## Response of the crossover between deposition and etching

### Model and question

A silicon wafer in a Cl₂/O₂ plasma carries a silicon oxychloride film, described by the following model. Film-forming radicals arrive with flux $\Gamma_d$. A fraction $s$ of them sticks, each adding one formula unit to the film. Ions arrive at normal incidence with flux $\Gamma_i$ and a single energy $E$. The number of formula units removed per ion is

$$Y(E)=A\left(\sqrt{E}-\sqrt{E_{th}}\right)$$

above the threshold $E_{th}$, and zero below it. No other process adds or removes material. The film is continuous and has $n$ formula units per volume. The parameters $s$, $A$, $E_{th}$ and $n$ are independent of film thickness and ion energy.

The assumed reference values are $s$ = 0.1, $\Gamma_d$ = 2 × 10¹⁶ cm⁻² s⁻¹, $\Gamma_i$ = 10¹⁶ cm⁻² s⁻¹, $A$ = 0.05 eV$^{-1/2}$, $E_{th}$ = 25 eV and $n$ = 2 × 10²² cm⁻³. All numerical results belong to this model film. The operating energy is $E_0$ = 100 eV.

**Question.** How do the crossover energy, at which growth turns into net removal, and the removal rate at $E_0$ respond to each of these separate changes?

- **(a)** Oxygen is added, with the assumed effect of doubling $s$ alone.
- **(b)** The ion flux is doubled.
- **(c)** Both fluxes are doubled.
- **(d)** The film composition changes, with the assumed effect of doubling $E_{th}$ alone.
- **(e)** The ions are split into two groups of equal flux at energies $\bar E\pm\Delta$, with $\Delta$ = 60 eV, at unchanged total flux and mean energy $\bar E$.

### The crossover

The film thins at the rate

$$v=\frac{\Gamma_iY(E)-s\Gamma_d}{n}.\tag{1}$$

This rate is negative up to the threshold and increases without bound above it, so it has a single zero. Setting $v=0$ gives

$$E^*=\left(\sqrt{E_{th}}+r\right)^2,\qquad r=\frac{s\Gamma_d}{A\Gamma_i}.\tag{2}$$

For $E\ge E_{th}$, Eq. (1) becomes

$$v=\frac{A\Gamma_i}{n}\left(\sqrt{E}-\sqrt{E^*}\right).\tag{3}$$

Below $E^*$ the film thickens and the silicon stays covered. Above $E^*$ the film thins until the silicon is exposed.

### Prediction by reasoning

By Eq. (2), $\sqrt{E^*}$ is the sum of two positive parts: one to reach the threshold, and one to keep pace with deposition.

**(a)** Each ion must remove twice as much material. One part of the sum doubles, so $E^*$ rises by a factor between 1 and 4.

**(b)** Each ion must remove half as much. One part halves, so $E^*$ falls, but stays above a quarter of its former value.

**(c)** The deposit per ion is unchanged, so $E^*$ stays fixed. Both terms in Eq. (1) double, and so does $v$.

**(d)** The threshold part grows by $\sqrt2$, so $E^*$ rises by a factor between 1 and 2.

**(e)** Above threshold the yield is concave in $E$. If both groups lie there, the slow group loses more yield than the fast group gains, and the crossover in mean energy rises. The shift is even in $\Delta$ and has no first-order term.

### Calculation

Define the deposition share $f=r/\sqrt{E^*}$, which lies between 0 and 1. Differentiating Eq. (2) gives

$$d\ln E^*=2f\,d\ln r+(1-f)\,d\ln E_{th}.\tag{4}$$

A small relative change of $r$ therefore outweighs the same relative change of $E_{th}$ when $f>1/3$. The reference state meets this condition, with $f$ = 0.444 and $E^*$ = 81 eV.

For finite changes $r\to\lambda r$ or $E_{th}\to\mu E_{th}$, Eq. (2) gives the respective shifts

$$\frac{\delta E^*}{E^*}=2f(\lambda-1)+f^2(\lambda-1)^2,\tag{5}$$

$$\frac{\delta E^*}{E^*}=(1-f)(\mu-1)-f(1-f)\left(\sqrt{\mu}-1\right)^2.\tag{6}$$

In each, the first term is the first-order estimate. Cases (a), (b) and (c) have $\lambda=2$, $1/2$ and $1$; case (d) has $\mu=2$.

For case (e), write $p=\sqrt{\bar E+\Delta}$ and $q=\sqrt{\bar E-\Delta}$. With both groups above threshold, $(p+q)/2$ replaces $\sqrt E$ in Eq. (3), so the crossover requires $p+q=2\sqrt{E^*}$. Since $p^2-q^2=2\Delta$, it follows that $p-q=\Delta/\sqrt{E^*}$. The mean energy $(p^2+q^2)/2$ at crossover is then

$$\bar E^*=E^*+\frac{\Delta^2}{4E^*}.\tag{7}$$

The premise $q>\sqrt{E_{th}}$ requires $\Delta<2fE^*$ = 72 eV, which is satisfied. The slow group also lies above threshold at $\bar E=E_0$.

| Case | First-order shift (%) | Full shift (%) | Crossover (eV) | $v$ at $E_0$ (nm/s) |
|---|---|---|---|---|
| Reference | 0 | 0 | 81 | 0.250 |
| (a) $s$ doubled | 88.9 | 108.6 | 169 | −0.750 |
| (b) $\Gamma_i$ doubled | -44.4 | -39.5 | 49 | 1.50 |
| (c) both fluxes doubled | 0 | 0 | 81 | 0.500 |
| (d) $E_{th}$ doubled | 55.6 | 51.3 | 123 | −0.268 |
| (e) two ion energies | 0 | 13.7 | 92.1 | 0.122 |

Each shift has the predicted sign and lies within the predicted bounds. In (a) and (d) the crossover passes $E_0$, and etching turns into deposition. In (b) the rate more than doubles, because removal doubles while deposition stays fixed. In (e) removal continues at a lower rate.

Each curve of the thinning rate $v$ against ion energy $E$ is flat up to its threshold and then rises through zero once, at the crossover. The curves follow Eq. (1) for the reference state and cases (a) to (d), with all other parameters at their reference values. Curve (c) shares the reference zero at 81 eV, while (b) moves it down to 49 eV, and (a) and (d) move it beyond $E_0$, to 169 and 123 eV.

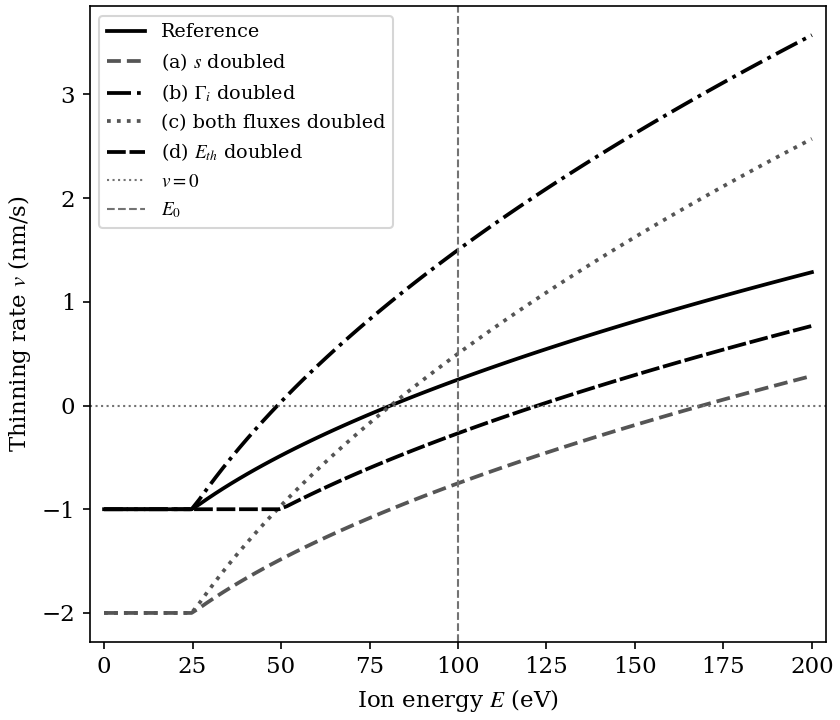

Setting $E^*=E_0$ in Eq. (2) gives the factor by which $r$ can grow before net removal stops:

$$\lambda_c=\frac{\sqrt{E_0}-\sqrt{E_{th}}}{r}.$$

For the reference state $\lambda_c$ = 1.25. A rise of 25 % in the sticking flux per ion thus brings the thinning of the model film to a halt.